\section*{Half-range and one-sigma nonuniformity of a bowl-shaped wafer map}

A film on a disc of radius $R$ has the thickness profile
\begin{equation}
h(r)=h_0\left(1+a\,\frac{r^2}{R^2}\right),\qquad a>-1,\quad a\neq 0 .
\end{equation}
The condition $a>-1$ keeps $h$ positive from the centre to the edge. For $a>0$ the edge is thick (a bowl); for $a<0$ the centre is thick (a dome).

Two measures of nonuniformity are compared. The half-range is $\Delta=(h_{\max}-h_{\min})/2$. The standard deviation $\sigma$ is the root-mean-square deviation from the mean $\bar h$; for a finite set of $N$ sites the sum of squares is divided by $N$. Dividing $\Delta$ or $\sigma$ by $\bar h$ gives the relative nonuniformity. The five problems below find $\Delta/\sigma$, first for the whole disc and then for maps with finitely many sites. At each pause, commit to an answer before reading on.

\subsection*{Problem 1: What does ``uniform in area'' do to the radius?}

A point is picked on the disc with equal probability per unit area. Find the distribution of $u=r^2/R^2$, its mean and its variance.

\textbf{Pause and predict.} Is a point more likely to lie inside or outside the radius $R/2$?

\paragraph{Solution.} The circle of radius $R/2$ encloses one quarter of the area, so the point lies outside it with probability $3/4$. In general, the probability of lying within radius $r$ is the area ratio
\begin{equation}
P(r)=\frac{\pi r^2}{\pi R^2}=u .
\end{equation}
A variable on $[0,1]$ whose cumulative probability equals its own value is uniformly distributed. Hence
\begin{equation}
\langle u\rangle=\int_0^1 u\,du=\frac12,\qquad
\operatorname{var}(u)=\int_0^1\left(u-\frac12\right)^2du=\frac1{12}.
\end{equation}

\subsection*{Problem 2: The ratio for the whole disc}

Find $\sigma/\bar h$, $\Delta/\bar h$ and their ratio.

\textbf{Pause and predict.} The profile is $h=h_0(1+au)$, a straight line in $u$. Will the ratio $\Delta/\sigma$ depend on $a$?

\paragraph{Solution.} A linear map carries the mean along and multiplies the standard deviation by the magnitude of its slope:
\begin{equation}
\bar h=h_0\left(1+\frac a2\right),\qquad \sigma=\frac{h_0|a|}{\sqrt{12}} .
\end{equation}
The extremes are $h_0$ at the centre and $h_0(1+a)$ at the edge, so $\Delta=h_0|a|/2$. Therefore
\begin{equation}
\frac{\sigma}{\bar h}=\frac{|a|}{\sqrt{12}\,(1+a/2)},\qquad
\frac{\Delta}{\bar h}=\frac{|a|}{2(1+a/2)} .
\end{equation}
Both measures contain the same factor $|a|/(1+a/2)$, which cancels:
\begin{equation}
\frac{\Delta}{\sigma}=\frac{\sqrt{12}}{2}=\sqrt3 .
\end{equation}
The ratio depends neither on $h_0$ nor on the size or sign of $a$. The mean also equals the midpoint of the two extremes, which gives a form that needs no fit:
\begin{equation}
\frac{\Delta}{\bar h}=\frac{h_{\max}-h_{\min}}{h_{\max}+h_{\min}} .
\end{equation}

\subsection*{Problem 3: Finitely many equal-area sites}

Divide the disc into $N$ annuli of equal area (the innermost is a disc) and put one site in each, at
\begin{equation}
u_j=\frac{j-1/2}{N},\qquad j=1,\dots,N .
\end{equation}
Find $\Delta/\sigma$ for these sites and evaluate it for $N=49$.

\textbf{Pause and predict.} The sites miss the centre and the edge, so the range shrinks. Does $\sigma$ shrink by the same factor?

\paragraph{Solution.} The mean of the $u_j$ is $1/2$, and the range is $(N-1)/N$. The variance follows from the sums of $j$ and $j^2$:
\begin{equation}
\operatorname{var}(u_j)=\frac1{N^3}\sum_{j=1}^{N}\left(j-\frac{N+1}{2}\right)^2
=\frac{N^2-1}{12N^2}.
\end{equation}
Relative to the whole disc, the range has shrunk by $1-1/N$ and $\sigma$ by $\sqrt{1-1/N^2}$. The first factor is the smaller one, so the ratio falls:
\begin{equation}
\frac{\Delta}{\sigma}=\frac{N-1}{2N}\,\sqrt{\frac{12N^2}{N^2-1}}
=\sqrt3\,\sqrt{\frac{N-1}{N+1}} .
\end{equation}
For $N=49$ this is $1.697$, against $\sqrt3=1.732$ for the whole disc. As $N\to\infty$ the two agree.

\subsection*{Problem 4: The same number of sites on rings}

Now place one site at the centre and $8k$ evenly spaced sites on each ring of radius $kR/3$, with $k=1,2,3$. The total is again $1+8(1+2+3)=49$. All sites count equally. Find $\Delta/\sigma$.

\textbf{Pause and predict.} The number of sites on a ring grows in proportion to its radius. Does this make the map uniform in area over the disc of radius $R$?

\paragraph{Solution.} Look at the outer ring. The part of the disc that lies closer in radius to it than to the next ring runs from $5R/6$ to $R$. Its share of the area is $1-(5/6)^2=0.306$, but its share of the sites is $0.490$. The edge is overrepresented, and the map is not uniform in area.

On ring $k$ the variable is $u=k^2/9$, so the equal-weight averages are
\begin{equation}
m=\langle u\rangle=\frac{8}{9N}\sum_{k=1}^{3}k^3=0.653,\qquad
q=\langle u^2\rangle=\frac{8}{81N}\sum_{k=1}^{3}k^5=0.556 .
\end{equation}
The mean exceeds $1/2$, as the crowded edge requires. The standard deviation of $u$ is
\begin{equation}
s=\sqrt{q-m^2}=0.360 .
\end{equation}
The sites include both the centre and the edge, so the range of $u$ is 1 and
\begin{equation}
\frac{\Delta}{\sigma}=\frac{1}{2s}=1.388 .
\end{equation}
This ratio is again independent of $a$, but it is smaller than $\sqrt3$. For the same parabolic profile, changing the sampling can thus change the factor.

Is the low ratio of the ring map due to the number of its sites or to their placement? The plot shows $\Delta/\sigma$ for equal-area sites against $N$, as a continuous line through the integer values, together with the ring map of 49 sites and the whole-disc value $\sqrt3$. At the same $N$ the equal-area sites come close to $\sqrt3$ while the ring map lies far below, so the placement is the main cause.

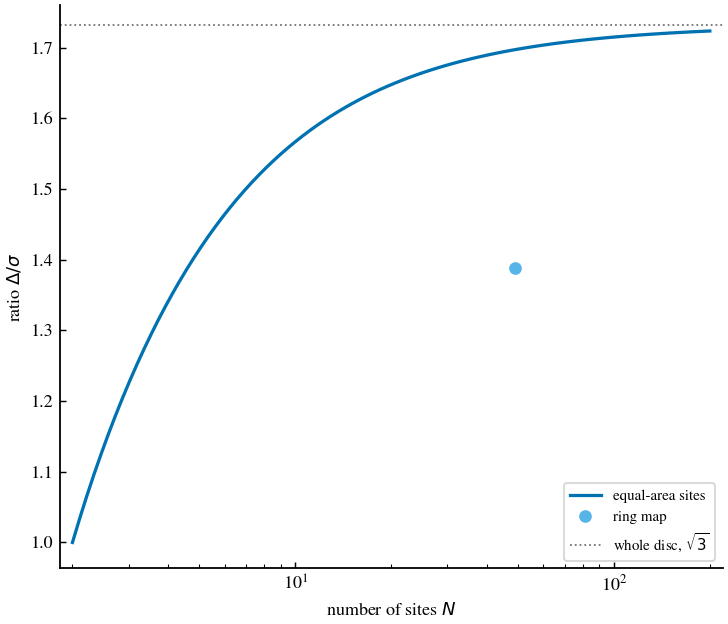

\subsection*{Problem 5: A tungsten film mapped by sheet resistance}

A tungsten CVD film is mapped at the 49 ring sites of Problem 4, where $R$ is the radius of the outer ring. The readings, invented for this exercise and rounded to $0.001\ \Omega$, are equal around each ring:

\begin{center}
\begin{tabular}{lcccc}
Ring $k$ & 0 & 1 & 2 & 3\\
$R_s$ ($\Omega$ per square) & 0.520 & 0.515 & 0.501 & 0.480
\end{tabular}
\end{center}

The resistivity $\rho$ is assumed to be the same at all sites. Test the parabolic profile, then find the area-based half-range and one-sigma nonuniformity of the thickness.

\textbf{Pause and predict.} The sheet resistance falls towards the edge. Is the film a bowl or a dome, and must $\rho$ be known?

\paragraph{Solution.} With $R_s=\rho/h$, a lower reading means a thicker film, so this is a bowl. Relative thickness needs no value of $\rho$, because it cancels:
\begin{equation}
1+a=\frac{h(R)}{h(0)}=\frac{R_s(0)}{R_s(R)},\qquad a=0.0833 .
\end{equation}

The two inner rings test the profile. It predicts
\begin{equation}
R_s(k)=\frac{R_s(0)}{1+a k^2/9},
\end{equation}
which gives $0.5152\ \Omega$ for $k=1$ and $0.5014\ \Omega$ for $k=2$. Both agree with the readings to within half of the rounding step, so the parabola is kept.

Insert $h=\rho/R_s$ at the centre and the edge into the extreme-value form of Problem 2:
\begin{equation}
\frac{\Delta}{\bar h}=\frac{R_s(0)-R_s(R)}{R_s(0)+R_s(R)}=4\,\% .
\end{equation}
The one-sigma value over the area follows by division:
\begin{equation}
\frac{\sigma}{\bar h}=\frac{1}{\sqrt3}\,\frac{\Delta}{\bar h}=2.31\,\% .
\end{equation}

\textbf{One last prediction.} Suppose the fitted thicknesses at the 49 sites are averaged with equal weights, and the resulting one-sigma value is multiplied by $\sqrt3$. Will this return the half-range nonuniformity just found?

It will not. With $m$ and $s$ from Problem 4, the equal-weight value is
\begin{equation}
\left(\frac{\sigma}{\bar h}\right)_{\text{sites}}=\frac{a\,s}{1+a\,m}=2.85\,\% ,
\end{equation}
and multiplication by $\sqrt3$ gives $4.93\,\%$, which is too large. The consistent route is to obtain $a$ from the profile first and then apply the area formulas. For this film they give a half-range nonuniformity of $4\,\%$ and a one-sigma nonuniformity of $2.31\,\%$, in the ratio $\sqrt3$.